# What is the axial oxygen profile of a Czochralski crystal when the melt depth falls?

## Question

I am setting up a model of oxygen in Czochralski silicon. The melt sits in a flat-bottomed crucible of radius $R$, its initial depth is $h_0$, and the crystal has radius $aR$. In my model the crucible wall feeds oxygen into the melt and the free surface loses it to the gas.

For a solute in a closed melt I would use Scheil's law, $C_x\propto(1-g)^{k_0-1}$, where $g$ is the solidified fraction and $k_0$ the segregation coefficient. For $k_0<1$ that rises toward the tail. What replaces it when the melt exchanges oxygen with the wall and the gas? Under what condition may I leave out the oxygen taken up by the crystal? And what does the profile look like for a deep charge with $h_0=R$?

## Answer

The oxygen content of the melt is set by a balance between a source whose area shrinks with the melt depth and a sink whose area stays fixed. With constant transfer coefficients $k_c$ at the crucible and $k_s$ at the free surface, and in the limit of slow growth, the crystal contains

$$
C_x(g)=\frac{k_0\,C_{\rm sat}}{1+\dfrac{k_s\,(1-a^2)}{k_c\left[1+2h_0(1-g)/R\right]}} \tag{1}
$$

where $C_{\rm sat}$ is the saturation value at the wall. This falls with $g$. The derivation below keeps the crystal uptake and the time dependence in the balance, obtains (1) as a limit, and then bounds the difference between (1) and the full solution.

### 1. Premises and conventions

All concentrations are atomic ratios, oxygen atoms per silicon atom. The oxygen is dilute, so it does not affect the volume of the melt. The number of silicon atoms per unit volume is a constant $n$ in the melt and a constant $n_x$ in the crystal.

1. **Geometry.** The crucible is a cylinder of fixed inner radius $R$ with a flat bottom. The crystal is a cylinder of radius $aR$, with $0<a<1$, from the start of growth. The melt surface and the growth interface are flat and lie in one plane.
2. **Growth.** Silicon leaves the melt by freezing and by no other route, and none is added. The melt depth $h$ decreases at a constant speed $U$ from its initial value $h_0$.
3. **Mixing.** The melt has one bulk concentration $C(t)$. The transfer layers at the wall and at the free surface store no oxygen and are described by the coefficients of premises 4 and 5.
4. **Source.** The melt in contact with the crucible is held at $C_{\rm sat}$. The number of oxygen atoms entering per unit wetted area and unit time is $n k_c(C_{\rm sat}-C)$, with the same constants $k_c>0$ and $C_{\rm sat}$ on the bottom and on the side wall.
5. **Sink.** The gas carries away the oxygen that evaporates and returns none. The number of atoms leaving per unit free area and unit time is $n k_s C$, with a constant $k_s>0$. Both $k_c$ and $k_s$ have the dimension of a speed.
6. **Incorporation.** The melt at the growth interface has the bulk concentration, and the solid that forms from it has $C_x=k_0C$ with a constant $k_0>0$. Oxygen does not move in the solid.
7. **Initial state.** At $t=0$ the melt is in the steady state that belongs to depth $h_0$, with the crystal in place and growth stopped.

### 2. Depth, volume and areas

By premises 1 and 2 the melt holds $n\pi R^2h$ silicon atoms, and the rest of the initial $n\pi R^2h_0$ are in the crystal. The solidified fraction is therefore $g=1-h/h_0$. With $h=h_0-Ut$ this gives

$$
h=h_0(1-g),\qquad V=\pi R^2h_0(1-g),\qquad g=\frac{Ut}{h_0}, \tag{2}
$$

where $V$ is the melt volume and $0\le g<1$. The melt volume consumed per unit time is $Q=-dV/dt=\pi R^2U$.

A crystal of length $z$ contains $n_x\pi a^2R^2z$ silicon atoms. Equating this to $g\,n\pi R^2h_0$ gives

$$
z=\frac{n\,h_0}{n_x\,a^2}\,g .
$$

The distance from the head of the crystal is thus proportional to $g$. By premise 6 each slice keeps the concentration with which it froze, so $C_x(g)$ is the axial profile.

The wetted area $A_c$ consists of the bottom, $\pi R^2$, and the side wall below the melt surface, $2\pi Rh$. The free area $A_s$ is the ring between the crystal and the wall:

$$
A_c=\pi R^2\left[1+\frac{2h_0(1-g)}{R}\right],\qquad A_s=\pi R^2(1-a^2). \tag{3}
$$

So $A_c$ decreases linearly with $g$, while $A_s$ does not depend on $g$.

### 3. The oxygen balance

The melt contains $nVC$ oxygen atoms. It gains them at the wall and loses them at the free surface and to the crystal. Silicon atoms freeze at the rate $nQ$, and each takes along $k_0C$ oxygen atoms on average, so the crystal removes $nQk_0C$ atoms per unit time. Adding the three rates and dividing by $n$,

$$
\frac{d(VC)}{dt}=k_cA_c\,(C_{\rm sat}-C)-k_sA_s\,C-k_0QC. \tag{4}
$$

The product rule gives $d(VC)/dt=V\,dC/dt-QC$. Moving the term $QC$ to the right,

$$
V\frac{dC}{dt}=k_cA_c\,(C_{\rm sat}-C)-k_sA_s\,C+(1-k_0)\,QC. \tag{5}
$$

Growth enters the equation for the concentration through the factor $1-k_0$, because freezing removes silicon together with oxygen. For $k_0=1$ the two are removed in the ratio in which the melt holds them, and the last term vanishes although the crystal does take up oxygen.

Scheil's law is the special case of (5) with both exchanges switched off. Put $k_c=k_s=0$ and use $V=Qh_0(1-g)/U$ and $dt=h_0\,dg/U$ from (2). Then

$$
(1-g)\frac{dC}{dg}=(1-k_0)\,C ,
$$

and integration gives $C=C(0)\,(1-g)^{k_0-1}$. That law thus rests on the last term of (5) and omits the first two.

### 4. Dimensionless form

Define the scaled concentration $u=C/C_{\rm sat}$ and

$$
b=\frac{2h_0}{R},\qquad w(g)=1+b(1-g),\qquad \lambda=\frac{k_s(1-a^2)}{k_c},\qquad \varepsilon=\frac{U}{k_c}. \tag{6}
$$

Here $w=A_c/\pi R^2$ is the wetted area in units of the bottom area, and it lies between $1$ and $1+b$. The number $\lambda$ compares the transfer through the free surface with that through the bottom. The number $\varepsilon$ compares the speed at which the depth falls with the transfer coefficient at the wall.

Divide (5) by $k_c\pi R^2C_{\rm sat}$ and use $d/dt=(U/h_0)\,d/dg$. The left side becomes $\varepsilon(1-g)\,du/dg$. The three terms on the right become $w(1-u)$, $-\lambda u$ and $\varepsilon(1-k_0)u$. Hence

$$
\varepsilon\,(1-g)\frac{du}{dg}=w-(w+\lambda)\,u+\varepsilon\,(1-k_0)\,u. \tag{7}
$$

Equation (7) follows from premises 1 to 6 with no term dropped. The change of the melt concentration in time and the segregation at the interface both carry the factor $\varepsilon$.

### 5. The quasi-steady profile

The quasi-steady profile $u_0$ is defined by setting $\varepsilon=0$ in (7). In terms of (4), this drops the crystal uptake and the change of the stored oxygen, and leaves supply equal to evaporation:

$$
k_cA_c\,(C_{\rm sat}-C)=k_sA_s\,C .
$$

The equation is algebraic. In scaled form it reads $w-(w+\lambda)u_0=0$, with the solution

$$
u_0(g)=\frac{w}{w+\lambda}=\frac{1}{1+\lambda/w}. \tag{8}
$$

By premise 6 the crystal then has $C_x=k_0C_{\rm sat}u_0$. Inserting $w$ and $\lambda$ from (6) gives (1). With growth stopped, $U=0$ and the steady state obeys the same algebraic equation, so premise 7 means $u(0)=u_0(0)$.

### 6. Consequences for the shape

**The profile falls, and it steepens toward the tail.** Write $u_0=1-\lambda/(w+\lambda)$ and use $dw/dg=-b$. Differentiating once and then again,

$$
\frac{du_0}{dg}=-\frac{b\lambda}{(w+\lambda)^2},\qquad \frac{d^2u_0}{dg^2}=-\frac{2b^2\lambda}{(w+\lambda)^3}. \tag{9}
$$

Both derivatives are negative, since $b$, $\lambda$ and $w$ are positive. The coefficient $k_0$ multiplies (1) as a constant factor, so the quasi-steady profile falls whether $k_0$ is below or above one.

**The geometry limits the relative drop.** Divide (8) by its value at the head, where $w=1+b$:

$$
r(g)=\frac{C_x(g)}{C_x(0)}=\frac{w}{1+b}\cdot\frac{1+b+\lambda}{w+\lambda}. \tag{10}
$$

Its logarithmic derivative with respect to $\lambda$ is

$$
\frac{\partial\ln r}{\partial\lambda}=\frac{1}{1+b+\lambda}-\frac{1}{w+\lambda},
$$

which is negative for $g>0$ because then $w<1+b$. For $\lambda\to0$ the ratio tends to $1$, and the melt is saturated at every depth. For $\lambda\to\infty$ it tends to $w/(1+b)$, and the concentration is proportional to the wetted area. For $g>0$ and any finite positive $\lambda$, therefore,

$$
1-\frac{b\,g}{1+b}<r(g)<1. \tag{11}
$$

Since (8) also decreases with $\lambda$, the level and the uniformity are linked. At fixed $b$, raising $k_s$, lowering $k_c$ or narrowing the crystal lowers the oxygen content and enlarges the relative drop from head to tail.

**The mean has a closed form.** Equal intervals of $g$ contain equal numbers of silicon atoms, so the mean concentration of a crystal grown up to $g=G$ is the plain average over $g$. With $dg=-dw/b$,

$$
\int_0^G\frac{\lambda\,dg}{w+\lambda}=\frac{\lambda}{b}\ln\frac{1+b+\lambda}{w(G)+\lambda},
$$

and using $u_0=1-\lambda/(w+\lambda)$ once more,

$$
\overline{C}_x=k_0C_{\rm sat}\left[1-\frac{\lambda}{bG}\ln\frac{1+b+\lambda}{w(G)+\lambda}\right]. \tag{12}
$$

### 7. When the crystal uptake may be left out

#### The full solution

Equation (7) is linear in $u$. Dividing by $\varepsilon(1-g)$ and inserting $w=1+b(1-g)$ in the coefficient of $u$ brings it to the form

$$
\frac{du}{dg}+\left[\frac{p}{1-g}+\frac{b}{\varepsilon}\right]u=\frac{w}{\varepsilon(1-g)},\qquad p=\frac{1+\lambda}{\varepsilon}-(1-k_0).
$$

The integral of the bracket from $0$ to $g$ is $-p\ln(1-g)+bg/\varepsilon$. The homogeneous equation therefore has the solution

$$
E(g)=(1-g)^p\,e^{-bg/\varepsilon},\qquad E(0)=1. \tag{13}
$$

With $1/E$ as integrating factor the equation becomes $d(u/E)/dg=w/[\varepsilon(1-g)E]$, and integration gives

$$
u(g)=u(0)\,E(g)+\int_0^g\frac{w(x)}{\varepsilon\,(1-x)}\,\frac{E(g)}{E(x)}\,dx. \tag{14}
$$

Both terms are positive, so $u>0$ throughout growth.

Two solutions that start from different values differ by $E(g)$ times their initial difference. For $p>0$ the inequality $\ln(1-g)\le-g$ gives

$$
E(g)\le e^{-g/g_m},\qquad \frac{1}{g_m}=p+\frac{b}{\varepsilon}=\frac{1+b+\lambda}{\varepsilon}-(1-k_0).
$$

A departure from premise 7 thus decays at least exponentially, on the scale $g_m$ of solidified fraction.

#### A bound on the error of (1)

Define the relative deviation $\eta$ by $u=u_0(1+\eta)$, so that $\eta(0)=0$ by premise 7. Insert this in (7), use $(w+\lambda)u_0=w$, and divide by $u_0$:

$$
\varepsilon(1-g)\frac{d\eta}{dg}=-(w+\lambda)\,\eta+\varepsilon\,s\,(1+\eta), \tag{15}
$$

where

$$
s=(1-k_0)-\frac{1-g}{u_0}\frac{du_0}{dg}=(1-k_0)+\frac{w-1}{w}\cdot\frac{\lambda}{w+\lambda}.
$$

The second form of $s$ follows from (8), (9) and $b(1-g)=w-1$. Its first term comes from segregation, and its second from the lag of the melt behind the falling steady value.

The factor $(w-1)/w$ lies between $0$ and $b/(1+b)$, and the factor $\lambda/(w+\lambda)$ lies between $0$ and $1$. Hence

$$
|s|\le\sigma,\qquad \sigma=|1-k_0|+\frac{b}{1+b}.
$$

Suppose that $\varepsilon\sigma<1+\lambda$, which also ensures $p>0$, and define

$$
\eta_*=\frac{\varepsilon\sigma}{1+\lambda-\varepsilon\sigma}=\frac{\sigma U}{k_c+k_s(1-a^2)-\sigma U}. \tag{16}
$$

Wherever $\eta>\eta_*$, the inequalities $w\ge1$ and $s\le\sigma$ show that the right side of (15) is at most

$$
-(1+\lambda)\eta+\varepsilon\sigma(1+\eta)=-(1+\lambda-\varepsilon\sigma)(\eta-\eta_*)<0 .
$$

Wherever $\eta<-\eta_*$, the right side is at least

$$
(1+\lambda)|\eta|-\varepsilon\sigma(1+|\eta|)=(1+\lambda-\varepsilon\sigma)(|\eta|-\eta_*)>0 .
$$

The factor $\varepsilon(1-g)$ on the left of (15) is positive, so $\eta$ decreases wherever it is above $\eta_*$ and increases wherever it is below $-\eta_*$. To leave the interval between these values it would have to do the opposite. Since it starts at zero,

$$
|\eta(g)|\le\eta_*\qquad\text{for }0\le g<1. \tag{17}
$$

This fixes the range of validity. Under premises 1 to 7 and $\varepsilon\sigma<1+\lambda$, the full profile differs from (1) by at most the fraction $\eta_*$ of (1), and $\eta_*$ tends to zero with $U$. A sufficient condition for leaving out the crystal uptake and the storage term is therefore

$$
\sigma U\ll k_c+k_s(1-a^2).
$$

For $k_0\le1$ the sign of the deviation is fixed as well. Then $s\ge0$, and $1+\eta>0$ because $u>0$, so the right side of (15) is positive wherever $\eta<0$. The deviation cannot become negative, and (1) is a lower bound on the full profile.

At $g=0$, equation (7) and premise 7 give $du/dg=(1-k_0)u$, which is the initial slope of Scheil's law. For $k_0<1$ the full profile thus begins with a rise. By (17) and the decrease of $u_0$, this rise cannot exceed the fraction $\eta_*$ of the head value.

### 8. What a flat profile requires

The fall of (1) rests on constant transfer coefficients. Now let $k_s$ depend on $g$, with $k_c$ and $U$ fixed and the melt starting at a chosen value $u_*$ between $0$ and $1$. Equation (7) still holds, because no derivative of $k_s$ was taken in deriving it. Setting $u=u_*$ and $du/dg=0$ and solving for $\lambda$ gives

$$
\lambda(g)=\frac{1-u_*}{u_*}\,w(g)+\varepsilon(1-k_0). \tag{18}
$$

Provided the right side stays positive, the schedule $k_s(g)=k_c\lambda(g)/(1-a^2)$ holds the concentration constant. For $\varepsilon\to0$ it makes $k_s$ proportional to the wetted area, so that the sink shrinks in step with the source.

### 9. Numerical illustration: a deep charge with $h_0=R$

For $h_0=R$ we have $b=2$ and $w=3-2g$, and the side wall initially makes up two thirds of the wetted area. Equations (1) and (11) become

$$
C_x(g)=k_0C_{\rm sat}\,\frac{3-2g}{3-2g+\lambda},\qquad 1-\frac{2g}{3}<r(g)<1 .
$$

Take $R=h_0$ = 300 mm and $a$ = 0.5, let the depth fall at $U$ = 0.002 mm/s, and stop growth at $G$ = 0.9. The remaining parameters are assumed values of a model silicon melt: $k_c$ = 0.04 mm/s, $k_s$ = 0.2 mm/s, $k_0$ = 0.8 and $C_{\rm sat}$ = 40 ppma, where ppma means oxygen atoms per million silicon atoms. The results below are those of this model.

From (6), $\lambda$ = 3.75 and $\varepsilon$ = 0.050. The ratio of crystal uptake to evaporation in (4) is $k_0\varepsilon/\lambda$, or 1.07 %. The scale on which the initial state is forgotten is $g_m$ = 0.0074. With $\sigma$ = 0.867, the bound (16) is $\eta_*$ = 0.92 %.

The table compares (1) with the full solution $k_0C_{\rm sat}u$, obtained by numerical integration of (14).

| $g$ | $w$ | $C_x$ from (1), ppma | $C_x$ from (14), ppma | $\eta$, % |
|---|---|---|---|---|
| 0 | 3 | 14.22 | 14.22 | 0 |
| 0.25 | 2.5 | 12.80 | 12.86 | 0.45 |
| 0.5 | 2.0 | 11.13 | 11.18 | 0.46 |
| 0.75 | 1.5 | 9.14 | 9.18 | 0.42 |
| 0.9 | 1.2 | 7.76 | 7.78 | 0.33 |

Every deviation listed for $g>0$ is positive and smaller than $\eta_*$, as section 7 requires for $k_0<1$.

By (9), the magnitude of the slope of (1) grows from 5.27 ppma per unit of $g$ at the head to 9.79 ppma per unit of $g$ at the tail. By (12), the mean over the crystal is 11.3 ppma. By (18), holding the whole crystal at the head value would require $k_s$ to fall linearly in $g$ from 0.201 mm/s to 0.0805 mm/s.

In a closed melt with the same $k_0$, Scheil's law would give a tail-to-head ratio of 1.58. With the wall as source and the free surface as sink at constant coefficients, (10) gives $r(G)$ = 0.545, above the geometric limit of 0.40 set by (11): the oxygen content of the model crystal falls from 14.2 ppma at the head to 7.76 ppma at the tail.

Compared with Scheil's law started from the same head value, the profile (1) runs the opposite way, falling ever more steeply while the closed-melt curve rises. The figure shows both for $h_0=R$, $k_0$ = 0.8 and $\lambda$ = 3.75, together with the straight line $C_x(0)\,(1-2g/3)$, the geometric limit below which (1) cannot fall. The full solution (14) for $\varepsilon$ = 0.050 can hardly be told from (1), since the two differ by less than $\eta_*$ = 0.92 %.

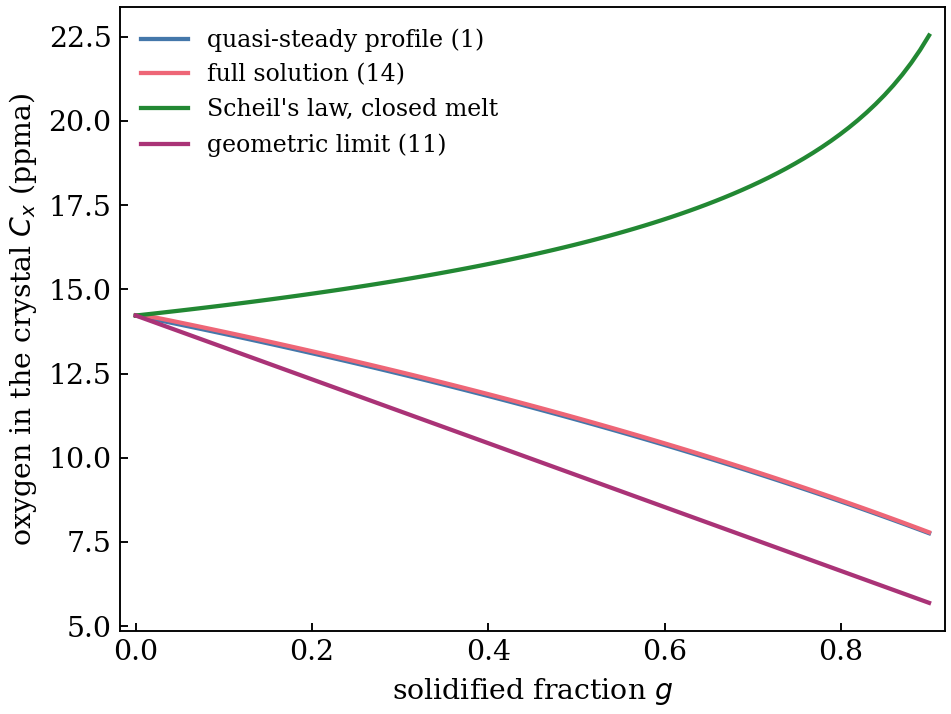

